\section*{Question}

I am modelling electromigration in a copper line at 300 $^\circ$C. Vacancies move along the interface between the copper and its cap, and they pile up at the cathode end, which they cannot cross. I start from drift and diffusion and add a sink term $-(C-C_0)/\tau$ with fixed $C_0$, so that excess vacancies have a finite lifetime $\tau$.

How large can the supersaturation at the blocked end become, and how quickly does it get there? Suppose the line fails after 400000 s. Can that time be the time the vacancies need to build up to a critical supersaturation?

\section*{Answer}

The supersaturation at the blocked end rises monotonically towards
\begin{equation}
\frac{C(0)-C_0}{C_0}=\frac{2v}{\sqrt{v^2+4D/\tau}-v},
\end{equation}
where $D$ is the vacancy diffusivity and $v$ the vacancy drift speed. After a time $t$ the fraction still missing is at most $e^{-t/\tau}$. If $\tau$ is far shorter than the failure time, the build-up is therefore over long before failure. The derivation follows.

\subsection*{Premises and sign conventions}

Let the line occupy $x>0$, with the blocked cathode end at $x=0$. Electrons flow towards $+x$ and drive atoms the same way, so vacancies drift towards $-x$ with speed $v>0$. The premises are:
\begin{itemize}
\item The vacancy concentration $C(x,t)$ depends on one coordinate, and the line is semi-infinite.
\item $D$, $v$, $\tau$ and $C_0$ are positive constants. In particular, neither stress nor absorbed vacancies change $C_0$.
\item The current is switched on at $t=0$, when $C=C_0$ everywhere.
\item Far from the end, $C\to C_0$.
\end{itemize}

The vacancy flux, counted positive towards $+x$, is the sum of diffusion and drift:
\begin{equation}
J=-D\frac{\partial C}{\partial x}-vC .
\end{equation}
Vacancies change in number by transport and by exchange with the sinks, so
\begin{equation}
\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x}-\frac{C-C_0}{\tau}
= D\frac{\partial^2 C}{\partial x^2}+v\frac{\partial C}{\partial x}-\frac{C-C_0}{\tau}.
\end{equation}
The sink term removes vacancies where $C>C_0$ and supplies them where $C<C_0$.

Define the supersaturation $u=(C-C_0)/C_0$. Substituting $C=C_0(1+u)$ and dividing by $C_0$ gives
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2 u}{\partial x^2}+v\frac{\partial u}{\partial x}-\frac{u}{\tau}.
\end{equation}
The blocked end requires $J(0,t)=0$, which becomes
\begin{equation}
D\frac{\partial u}{\partial x}+v(1+u)=0\qquad\text{at }x=0 .
\end{equation}
The 1 in the bracket is the source of the whole effect: even the unperturbed concentration $C_0$ drifts into the end and has to be turned back by a gradient.

\subsection*{The steady state}

Set the time derivative to zero and try $u=e^{-kx}$. The equation requires
\begin{equation}
Dk^2-vk-\frac1\tau=0 .
\end{equation}
The product of the two roots is $-1/(D\tau)$, so one is positive and the other negative. The negative root gives a solution that grows with $x$, which the condition $u\to0$ excludes. What remains is
\begin{equation}
u(x)=A\,e^{-kx},\qquad k=\frac{v+\sqrt{v^2+4D/\tau}}{2D}.
\end{equation}
The condition at the end fixes $A$:
\begin{equation}
-DkA+v(1+A)=0\quad\Longrightarrow\quad A=\frac{v}{Dk-v}.
\end{equation}
Since $Dk-v=\tfrac12\left(\sqrt{v^2+4D/\tau}-v\right)$, this is
\begin{equation}
A=\frac{2v}{\sqrt{v^2+4D/\tau}-v}.
\end{equation}
The denominator is positive for every finite $\tau$, so $A$ is finite.

A flux balance gives the same result. The quadratic equation for $k$ can be written $k(Dk-v)=1/\tau$, and therefore $A=vk\tau$. The net rate at which sinks absorb vacancies, per unit cross-section, is then
\begin{equation}
\int_0^\infty\frac{C-C_0}{\tau}\,dx=\frac{C_0A}{k\tau}=vC_0 .
\end{equation}
This is the flux arriving from far along the line. The concentration has stopped changing because the sinks take up vacancies as fast as they arrive.

\subsection*{Strong and weak sinks}

One dimensionless number controls the size of $A$:
\begin{equation}
r=\frac v2\sqrt{\frac{\tau}{D}} .
\end{equation}
Divide the numerator and denominator of $A$ by $2\sqrt{D/\tau}$, then multiply both by $\sqrt{1+r^2}+r$:
\begin{equation}
A=\frac{2r}{\sqrt{1+r^2}-r}=2r\left(r+\sqrt{1+r^2}\right).
\end{equation}
Strong sinks mean $r\ll1$: a vacancy drifts a distance $v\tau$ during its lifetime, which is then short compared with the diffusion length $\sqrt{D\tau}$. The bracket tends to 1, so
\begin{equation}
A\simeq 2r=v\sqrt{\frac{\tau}{D}}\qquad(r\ll1).
\end{equation}
The bracket exceeds 1 for every $r>0$, so this short form lies below the full result. In the opposite limit, $r\gg1$, the bracket tends to $2r$ and $A\simeq4r^2=v^2\tau/D$.

\subsection*{How the end approaches saturation}

Measure time in units of $\tau$ and length in units of the diffusion length:
\begin{equation}
\theta=\frac t\tau,\qquad \xi=\frac{x}{\sqrt{D\tau}} .
\end{equation}
The transport problem becomes
\begin{equation}
\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2}+2r\frac{\partial u}{\partial\xi}-u,
\qquad
\left.\frac{\partial u}{\partial\xi}\right|_{0}+2r\,[1+u(0,\theta)]=0,
\end{equation}
with $u=0$ at $\theta=0$.

Take the Laplace transform $\hat u(\xi,p)=\int_0^\infty e^{-p\theta}u\,d\theta$ with $p>0$. Because $u$ starts from zero, the time derivative becomes $p\hat u$, and the constant 1 in the end condition becomes $1/p$:
\begin{equation}
(p+1)\hat u=\hat u''+2r\hat u',\qquad \hat u'(0)+2r\hat u(0)=-\frac{2r}{p}.
\end{equation}
The solution that decays along the line is $\hat u=Be^{-m\xi}$ with $m=r+\sqrt{r^2+1+p}$. The end condition gives $(m-2r)B=2r/p$, hence
\begin{equation}
\hat u(0,p)=\frac1p\,G(p+1),\qquad G(P)=\frac{2r}{\sqrt{P+r^2}-r}.
\end{equation}

To invert this, first find the function $g(\theta)$ whose transform is $G(P)$. Rationalising the denominator and splitting the root gives
\begin{equation}
G(P)=\frac{2r}{P}\left(\sqrt{P+r^2}+r\right)
=2r\left[\frac1{\sqrt{P+r^2}}+\frac{r^2}{P\sqrt{P+r^2}}+\frac rP\right].
\end{equation}
The three terms are inverted as follows.
\begin{itemize}
\item The function $e^{-r^2\theta}/\sqrt{\pi\theta}$ has the transform $1/\sqrt{P+r^2}$. The substitution $\theta=y^2$ turns the transform into a Gaussian integral.
\item Integrating a function from 0 to $\theta$ divides its transform by $P$. Since $\int_0^\theta r\,e^{-r^2s}/\sqrt{\pi s}\,ds=\operatorname{erf}(r\sqrt\theta)$, the transform of $\operatorname{erf}(r\sqrt\theta)$ is $r/(P\sqrt{P+r^2})$.
\item The constant 1 has the transform $1/P$.
\end{itemize}
Adding the terms,
\begin{equation}
g(\theta)=2r\left[\frac{e^{-r^2\theta}}{\sqrt{\pi\theta}}+r\left(1+\operatorname{erf}(r\sqrt\theta)\right)\right].
\end{equation}

Replacing $P$ by $p+1$ multiplies the function by $e^{-\theta}$, and the factor $1/p$ integrates it over time. The supersaturation at the end, $U(\theta)=u(0,\theta)$, is therefore
\begin{equation}
U(\theta)=\int_0^\theta e^{-s}g(s)\,ds .
\end{equation}
This separates the two processes. Without the sink term, the same transform has $p$ in place of $p+1$, so $g$ is the growth rate of the sink-free problem. A finite lifetime multiplies that rate by $e^{-\theta}$.

The integral has a closed form. Integrating the second part of $g$ by parts,
\begin{equation}
\int_0^\theta e^{-s}\left[1+\operatorname{erf}(r\sqrt s)\right]ds
=1-e^{-\theta}\left[1+\operatorname{erf}(r\sqrt\theta)\right]
+\int_0^\theta\frac{r\,e^{-(1+r^2)s}}{\sqrt{\pi s}}\,ds .
\end{equation}
The last integral is $r\operatorname{erf}(\sqrt{(1+r^2)\theta})/\sqrt{1+r^2}$. The first part of $g$ gives the same error function, and the two coefficients add up to
\begin{equation}
\frac{2r+2r^3}{\sqrt{1+r^2}}=2r\sqrt{1+r^2}.
\end{equation}
The result is
\begin{equation}
U(\theta)=2r\sqrt{1+r^2}\,\operatorname{erf}\!\left(\sqrt{(1+r^2)\theta}\right)
+2r^2\left\{1-e^{-\theta}\left[1+\operatorname{erf}(r\sqrt\theta)\right]\right\}.
\end{equation}
As $\theta\to\infty$ this tends to $2r\sqrt{1+r^2}+2r^2=A$, so the end does reach the steady value found above. Because $g>0$, it rises throughout and stays below $A$ at every finite time.

\subsection*{Why the time scale is $\tau$}

Differentiate $g$. The two terms containing $r^2e^{-r^2\theta}/\sqrt{\pi\theta}$ cancel, leaving
\begin{equation}
\frac{dg}{d\theta}=-\frac{r\,e^{-r^2\theta}}{\sqrt\pi\,\theta^{3/2}}<0 .
\end{equation}
Thus $g$ decreases. The part of the rise that is still missing at time $\theta$ obeys
\begin{equation}
A-U(\theta)=\int_\theta^\infty e^{-s}g(s)\,ds
=e^{-\theta}\int_0^\infty e^{-s}g(s+\theta)\,ds
\le e^{-\theta}\int_0^\infty e^{-s}g(s)\,ds=e^{-\theta}A .
\end{equation}
Returning to ordinary time,
\begin{equation}
U\ge A\left(1-e^{-t/\tau}\right).
\end{equation}
This bound holds for every drift speed under the stated premises. For strong sinks the closed form also gives the shape of the rise. Divide $U$ by $A$ and let $r\to0$ at fixed $t/\tau$:
\begin{equation}
\frac{U}{A}\to\operatorname{erf}\!\left(\sqrt{t/\tau}\right).
\end{equation}
The time needed to reach a fixed fraction of the plateau is then a fixed multiple of $\tau$.

The sinks are also what creates the plateau. As $\theta\to\infty$, $g$ falls towards $4r^2$, so it exceeds $4r^2$ at every finite time. Without sinks, the supersaturation at the end would therefore exceed $4r^2\theta=v^2t/D$ and grow without bound in the semi-infinite line.

\subsection*{What this says about a failure time}

Suppose failure is defined as the moment $t_c$ when $U$ reaches a threshold $u_c$. There are two cases:
\begin{itemize}
\item If $u_c\ge A$, the threshold is never reached.
\item If $0<u_c<A$, the bound on $U$ gives
\begin{equation}
t_c\le\tau\ln\frac{A}{A-u_c}.
\end{equation}
\end{itemize}
For $t_c$ to equal a failure time $t_f\gg\tau$, the threshold would have to lie below $A$ by a fraction no larger than $e^{-t_f/\tau}$. Unless the threshold is tuned that closely to the plateau, the build-up of vacancies cannot set the failure time in this model.

Transport does not stop at the plateau. The net number of vacancies absorbed per unit cross-section keeps growing as $vC_0t$ while $C$ stays constant. A slow change driven by the absorbed vacancies can therefore continue after the concentration has saturated, but describing its effect on $C_0$ requires a further equation.

\subsection*{Numbers for a model cap interface}

Take a model copper/cap interface at 300 $^\circ$C, that is $T=300+273.15=573.15$ K. The transport parameters are assumed:
\begin{itemize}
\item effective charge number, taken as a magnitude, $Z=1$;
\item electric field along the line $E=8$ V/cm;
\item vacancy diffusivity along the interface $D=10$ $\mu$m$^2$/s;
\item vacancy lifetime $\tau=1$ s.
\end{itemize}
The force on a vacancy has magnitude $ZeE$, with $e$ the elementary charge. The Nernst--Einstein relation for dilute vacancies gives
\begin{equation}
v=\frac{D\,ZeE}{k_{\mathrm B}T},
\end{equation}
which is 162 nm/s. Then $r=0.0256$, so the sinks are strong.

The saturation formula gives
\begin{equation}
A=0.0525,
\end{equation}
while the short form $v\sqrt{\tau/D}$ gives 0.0512. The excess decays along the line over a length $1/k$ of 3.08 $\mu$m.

The closed form for $U$ reaches a fraction 0.99 of the plateau after 3.38 s. The general bound, $-\tau\ln(1-0.99)$, allows at most 4.61 s. Both times are less than a ten-thousandth of the stated failure time of 400000 s. With the sinks removed and the other parameters kept, the supersaturation would exceed 1 within $D/v^2$, or 381 s.

Integrating the growth rate $g$ over time, with and without the factor $e^{-\theta}$ that the sinks contribute, gives the supersaturation at the blocked end plotted here against time. Both curves have $D=10$ $\mu$m$^2$/s and $v=162$ nm/s, and the one with sinks has $\tau=1$ s. With sinks the supersaturation levels off within seconds and is flat long before the stated failure time, whereas without them it is still rising at that time.

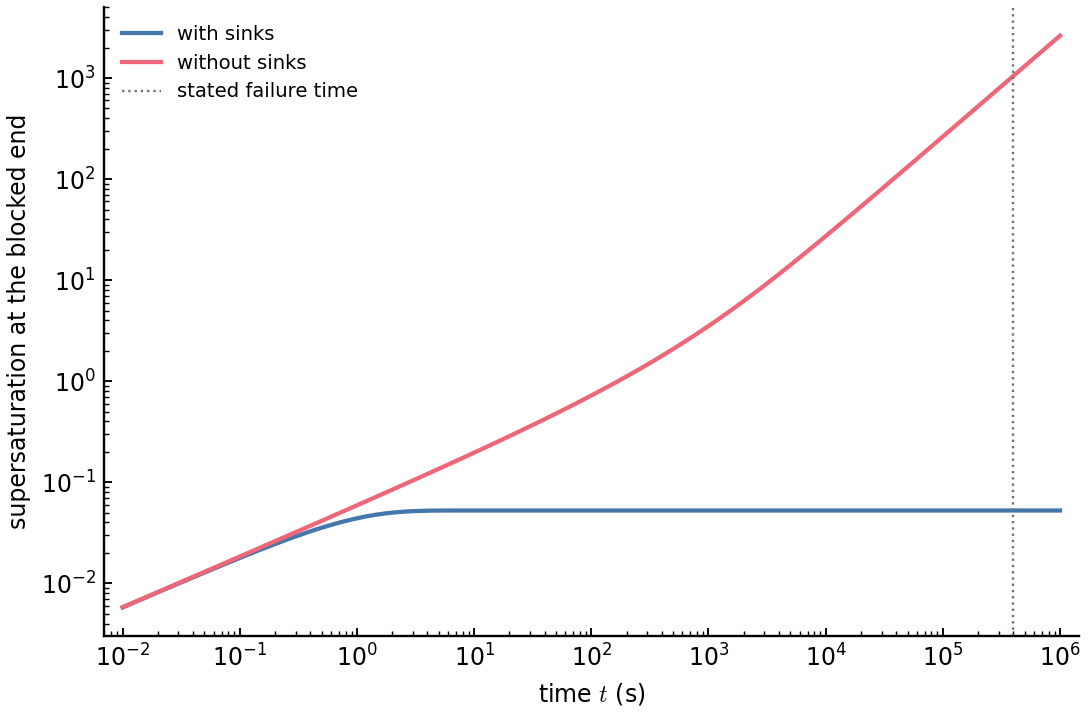

For these assumed parameters, then, the vacancy concentration at the blocked end saturates within seconds at a small excess over $C_0$, and the time to reach that plateau does not account for the failure time.